# Surface stress of a weakly quenched plate

A plate of thickness $2H$ at uniform temperature $T_i$ is exposed on both faces, from time $t=0$, to a coolant at $T_\infty<T_i$. The surface cools ahead of the interior and is pulled into tension. With $\Delta T=T_i-T_\infty$ and the Biot number $\mathrm{Bi}=hH/k$, the peak surface stress for small $\mathrm{Bi}$ is

$$
\sigma_{\max}\simeq\frac{E\alpha\,\Delta T}{3(1-\nu)}\,\mathrm{Bi}.
$$

The derivation has three parts: the stress is expressed through the temperature profile, the difference between mean and surface temperature is written as a sum of positive terms, and this sum is bounded from above and below. The two bounds merge as $\mathrm{Bi}\to0$.

## 1. Premises and conventions

The coordinate $z$ runs across the plate from $-H$ to $H$. Tensile stress is positive. The premises are:

1. The plate is isotropic and linearly elastic, with constant Young's modulus $E$, Poisson ratio $\nu$ and thermal expansion coefficient $\alpha>0$. It is free of stress at $T_i$.
2. Its lateral dimensions are much larger than $2H$. The stress is evaluated far from the edges, the plate is free of external loads, and inertia is left out of the mechanical balance.
3. Heat flows along $z$ alone, with constant conductivity $k$ and diffusivity $\kappa$.
4. Both faces lose heat at the rate $h(T-T_\infty)$ per area, with the same constant coefficient $h>0$.

"Peak" means the largest value over time of the stress at the faces.

## 2. From temperature to stress

Far from the edges, stress and strain depend on $z$ alone. The two in-plane normal stresses are equal by isotropy; call them $\sigma(z,t)$. Equilibrium along $z$ gives $\partial\sigma_{zz}/\partial z=0$, and the faces carry no normal traction, so $\sigma_{zz}=0$.

Strain compatibility requires an in-plane strain that depends on $z$ alone to be linear in $z$. The cooling is symmetric about $z=0$, so the linear part vanishes and the in-plane strain is a function $\varepsilon_0(t)$ of time. Hooke's law with thermal expansion then reads

$$
\varepsilon_0=\frac{1-\nu}{E}\,\sigma+\alpha(T-T_i),
$$

and solving for the stress gives

$$
\sigma=\frac{E}{1-\nu}\left[\varepsilon_0-\alpha(T-T_i)\right].
$$

The unloaded plate has no net in-plane force, so $\int_{-H}^{H}\sigma\,dz=0$. With the mean temperature

$$
\bar T(t)=\frac{1}{2H}\int_{-H}^{H}T\,dz,
$$

this condition gives $\varepsilon_0=\alpha(\bar T-T_i)$. Therefore

$$
\sigma(z,t)=\frac{E\alpha}{1-\nu}\left[\bar T(t)-T(z,t)\right].
$$

The net bending moment vanishes as well, because $\sigma$ is even in $z$. What this solution leaves at a free edge is a traction with neither net force nor net moment. By Saint-Venant's principle, its removal alters the stress near the edge and leaves the region considered here unchanged.

A face is thus in tension when it is colder than the mean. The remaining task is to find the largest value of $\bar T-T(H,t)$.

## 3. The thermal problem in scaled form

Define

$$
x=\frac zH,\qquad \tau=\frac{\kappa t}{H^2},\qquad u=\frac{T-T_\infty}{\Delta T}.
$$

By symmetry, the half $0\le x\le1$ suffices. Heat conduction, symmetry, surface cooling and the initial state become

$$
u_\tau=u_{xx},\qquad u_x(0,\tau)=0,\qquad u_x(1,\tau)=-\mathrm{Bi}\,u(1,\tau),\qquad u(x,0)=1.
$$

Write $u_s(\tau)=u(1,\tau)$ for the surface value and $\bar u(\tau)=\int_0^1u\,dx$ for the mean. The surface stress is

$$
\sigma_s=\frac{E\alpha\,\Delta T}{1-\nu}\,S(\tau),\qquad S=\bar u-u_s.
$$

**The temperature stays between its starting value and that of the coolant.** Extend $u$ evenly to $-1\le x\le1$. By the maximum principle for the heat equation, the largest value of $u$ up to any given time occurs at $\tau=0$ or on a face. Suppose it were some $M>1$. It would then occur on a face, say $x=1$, where $u_x=-\mathrm{Bi}\,M<0$. Then $u$ would be larger just inside the plate, a contradiction. In the same way, a negative smallest value on that face would give $u_x>0$ there and a still smaller value just inside. Hence

$$
0\le u\le1,\qquad\text{and in particular}\qquad 0\le u_s\le1.
$$

## 4. The mean-to-surface difference as a positive sum

Define the cosine coefficients

$$
a_n(\tau)=\int_0^1u(x,\tau)\cos(n\pi x)\,dx,\qquad n=1,2,\dots
$$

Differentiate in time, replace $u_\tau$ by $u_{xx}$, and integrate by parts twice:

$$
\begin{aligned}
\frac{da_n}{d\tau}&=\int_0^1u_{xx}\cos(n\pi x)\,dx\\
&=(-1)^nu_x(1,\tau)+n\pi\int_0^1u_x\sin(n\pi x)\,dx\\
&=(-1)^nu_x(1,\tau)-n^2\pi^2a_n .
\end{aligned}
$$

The boundary term at $x=0$ in the second line vanishes because $u_x(0,\tau)=0$. The one produced by the second integration vanishes because $\sin(n\pi x)$ is zero at both ends. Inserting the surface condition gives

$$
\frac{da_n}{d\tau}+n^2\pi^2a_n=-(-1)^n\,\mathrm{Bi}\,u_s(\tau).
$$

The initial temperature is uniform, so $a_n(0)=\int_0^1\cos(n\pi x)\,dx=0$. Multiplying the equation by $e^{n^2\pi^2\tau}$ and integrating from zero yields

$$
a_n(\tau)=-(-1)^n\,\mathrm{Bi}\int_0^\tau u_s(s)\,e^{-n^2\pi^2(\tau-s)}\,ds .
$$

For $\tau>0$ the profile is smooth on $0\le x\le1$, and its even periodic extension is continuous. Its cosine series therefore converges to $u$ up to and including the surface:

$$
u(x,\tau)=\bar u(\tau)+2\sum_{n=1}^{\infty}a_n(\tau)\cos(n\pi x).
$$

At $x=1$ the cosine equals $(-1)^n$. Solving for $\bar u-u_s$ and inserting $a_n$ gives

$$
S(\tau)=2\,\mathrm{Bi}\sum_{n=1}^{\infty}\int_0^\tau u_s(s)\,e^{-n^2\pi^2(\tau-s)}\,ds .
$$

No term is negative. The surface stress is therefore never compressive during the cooling, and a bound on $u_s$ turns directly into a bound on $S$.

## 5. Upper bound

Replace $u_s$ by its upper bound 1. The time integral becomes

$$
\int_0^\tau e^{-n^2\pi^2(\tau-s)}\,ds=\frac{1-e^{-n^2\pi^2\tau}}{n^2\pi^2}<\frac1{n^2\pi^2}.
$$

With $\sum_{n=1}^\infty1/n^2=\pi^2/6$ it follows that

$$
S(\tau)<2\,\mathrm{Bi}\sum_{n=1}^{\infty}\frac1{n^2\pi^2}=\frac{\mathrm{Bi}}3 .
$$

This step does not require a small Biot number. Under the premises of Section 1, the surface stress stays below $E\alpha\,\Delta T\,\mathrm{Bi}/[3(1-\nu)]$ for every $\mathrm{Bi}>0$.

## 6. Lower bound

It remains to show that the stress comes close to this bound when $\mathrm{Bi}$ is small. The surface must stay hot long enough for the temperature difference to develop.

Integrating the heat equation over $x$ gives the heat balance

$$
\frac{d\bar u}{d\tau}=u_x(1,\tau)=-\mathrm{Bi}\,u_s\ge-\mathrm{Bi},
$$

so $\bar u(\tau)\ge1-\mathrm{Bi}\,\tau$. Since $u_s=\bar u-S$ and $S<\mathrm{Bi}/3$, for all $s\le\tau$

$$
u_s(s)\ge m(\tau),\qquad m(\tau)=1-\mathrm{Bi}\,\tau-\frac{\mathrm{Bi}}3 .
$$

Take a time at which $m(\tau)>0$ and insert this bound into the sum for $S$. Because $1-e^{-n^2\pi^2\tau}\ge1-e^{-\pi^2\tau}$ for every $n\ge1$,

$$
S(\tau)\ge2\,\mathrm{Bi}\,m(\tau)\sum_{n=1}^{\infty}\frac{1-e^{-n^2\pi^2\tau}}{n^2\pi^2}
\ge\frac{\mathrm{Bi}}3\,m(\tau)\left(1-e^{-\pi^2\tau}\right).
$$

The last factor favours a late time, and $m$ favours an early one. For $\mathrm{Bi}<1$ choose

$$
\tau_*=\frac1{\pi^2}\ln\frac1{\mathrm{Bi}},
$$

which makes $e^{-\pi^2\tau_*}=\mathrm{Bi}$. The function $\mathrm{Bi}\ln(1/\mathrm{Bi})$ has its maximum $1/e<1$ at $\mathrm{Bi}=1/e$, and $\pi^2>3$. Hence $\mathrm{Bi}\,\tau_*<1/3$ and $m(\tau_*)>1/3$, so the chosen time is admissible. The result is

$$
S(\tau_*)\ge\frac{\mathrm{Bi}}3\,L(\mathrm{Bi}),\qquad
L(\mathrm{Bi})=\left(1-\frac{\mathrm{Bi}}3-\frac{\mathrm{Bi}}{\pi^2}\ln\frac1{\mathrm{Bi}}\right)(1-\mathrm{Bi}).
$$

## 7. The peak surface stress

The peak is at least as large as the value at $\tau_*$, and it cannot exceed the upper bound. Thus, for $0<\mathrm{Bi}<1$,

$$
L(\mathrm{Bi})\le\frac{\sigma_{\max}}{\sigma_0}\le1,\qquad
\sigma_0=\frac{E\alpha\,\Delta T}{3(1-\nu)}\,\mathrm{Bi}.
$$

As $\mathrm{Bi}\to0$, both $\mathrm{Bi}$ and $\mathrm{Bi}\ln(1/\mathrm{Bi})$ tend to zero, so $L\to1$. This proves

$$
\boxed{\;\sigma_{\max}\simeq\frac{E\alpha\,\Delta T}{3(1-\nu)}\,\frac{hH}{k}\qquad(\mathrm{Bi}\to0)\;}
$$

in the sense that the ratio of the two sides tends to one. The estimate $\sigma_0$ lies on the high side of the peak, by at most the fraction $1-L$ of $\sigma_0$.

**Where the factor 1/3 comes from.** At $\tau_*$, the bounds on $u_s$ place each $|a_n|$ between $\mathrm{Bi}\,m(\tau_*)(1-\mathrm{Bi})/(n^2\pi^2)$ and $\mathrm{Bi}/(n^2\pi^2)$. To leading order, $a_n=-(-1)^n\mathrm{Bi}/(n^2\pi^2)$. Two integrations by parts give

$$
\int_0^1\frac{x^2}2\cos(n\pi x)\,dx=\frac{(-1)^n}{n^2\pi^2},
$$

so these are the cosine coefficients of $-\mathrm{Bi}\,x^2/2$. The profile is a parabola, and subtracting it from its mean gives

$$
\bar u-u\simeq\mathrm{Bi}\left(\frac{x^2}2-\frac16\right).
$$

At the surface this equals $\mathrm{Bi}/2-\mathrm{Bi}/6=\mathrm{Bi}/3$. At the midplane it equals $-\mathrm{Bi}/6$: the centre is in compression, at half the magnitude of the surface tension. The stress changes sign at $|z|=H/\sqrt3$.

**Scaling.** At fixed $h$, $k$ and $\Delta T$, the leading-order peak stress is proportional to the plate thickness. The diffusivity $\kappa$ does not enter it; it sets the time $t_*=H^2\tau_*/\kappa$.

## 8. A mode sum for a given Biot number

Separation of variables gives a second route to $S$, which can be evaluated at a finite $\mathrm{Bi}$. The function $\cos(\zeta x)\,e^{-\zeta^2\tau}$ satisfies the heat equation and the symmetry condition. The surface condition selects the positive roots of

$$
\zeta_j\tan\zeta_j=\mathrm{Bi},\qquad j=1,2,\dots
$$

Two modes $\phi_i=\cos(\zeta_ix)$ and $\phi_j=\cos(\zeta_jx)$ with $i\ne j$ are orthogonal, since

$$
(\zeta_i^2-\zeta_j^2)\int_0^1\phi_i\phi_j\,dx=\left[\phi_i\phi_j'-\phi_i'\phi_j\right]_0^1=0 .
$$

The bracket vanishes at $x=0$ because both slopes are zero, and at $x=1$ because both modes satisfy $\phi'=-\mathrm{Bi}\,\phi$. By Sturm–Liouville theory the modes form a complete set. Projecting the initial value 1 onto them gives the amplitudes

$$
C_j=\frac{\int_0^1\cos(\zeta_jx)\,dx}{\int_0^1\cos^2(\zeta_jx)\,dx}=\frac{4\sin\zeta_j}{2\zeta_j+\sin2\zeta_j}.
$$

The mean of a mode is $\sin\zeta_j/\zeta_j$ and its surface value is $\cos\zeta_j$, so

$$
S(\tau)=\sum_{j=1}^{\infty}C_j\left(\frac{\sin\zeta_j}{\zeta_j}-\cos\zeta_j\right)e^{-\zeta_j^2\tau}.
$$

## 9. Numerical illustration: a model fused silica plate in air

A model plate represents a fused silica plate cooled in air. Its material parameters and heat transfer coefficient are assumed, so the results belong to the model.

| Quantity | Value | Unit | Status |
|---|---:|---|---|
| Half-thickness $H$ | 3 | mm | given |
| Initial excess $\Delta T$ | 500 | K | given |
| Young's modulus $E$ | 70 | GPa | assumed |
| Poisson ratio $\nu$ | 0.17 | – | assumed |
| Expansion coefficient $\alpha$ | 5 × 10⁻⁷ | 1/K | assumed |
| Conductivity $k$ | 1.4 | W/(m K) | assumed |
| Diffusivity $\kappa$ | 8 × 10⁻⁷ | m²/s | assumed |
| Heat transfer coefficient $h$ | 20 | W/(m² K) | assumed |

**Biot number.** The inputs give $\mathrm{Bi}=hH/k=$ 0.0429.

**Leading-order stress.** The boxed formula gives $\sigma_0=$ 0.301 MPa.

**Guaranteed range.** The lower-bound factor is $L=$ 0.930. The peak surface stress of the model therefore lies between 0.280 MPa and 0.301 MPa. The leading-order formula overestimates it by at most 7.0 percent of $\sigma_0$.

**Time.** The lower bound is reached at the latest by $t_*=$ 3.59 s after the start of cooling.

**Mode sum.** The first four modes of Section 8, searched over $1/10\le\tau\le2$, give a largest surface stress of 0.290 MPa at $t=$ 5.63 s. This value lies inside the guaranteed range.

How far does the peak surface stress fall below $\sigma_0$ as the Biot number grows? The ratio $\sigma_{\max}/\sigma_0$, which depends on $\mathrm{Bi}$ alone, is plotted from the first four modes, searched over the same interval of $\tau$, together with its bounds $L$ and 1. All three merge towards small $\mathrm{Bi}$; as $\mathrm{Bi}$ grows, the peak drops away from $\sigma_0$, but much less than the lower bound allows.

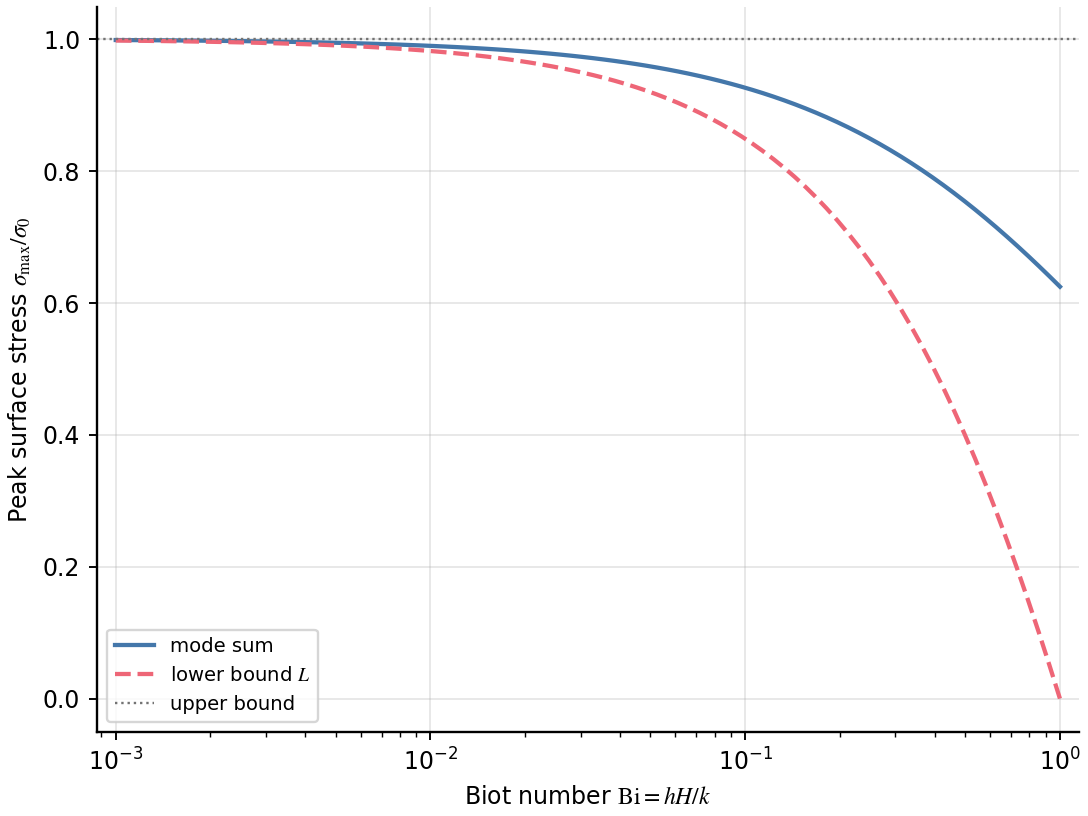

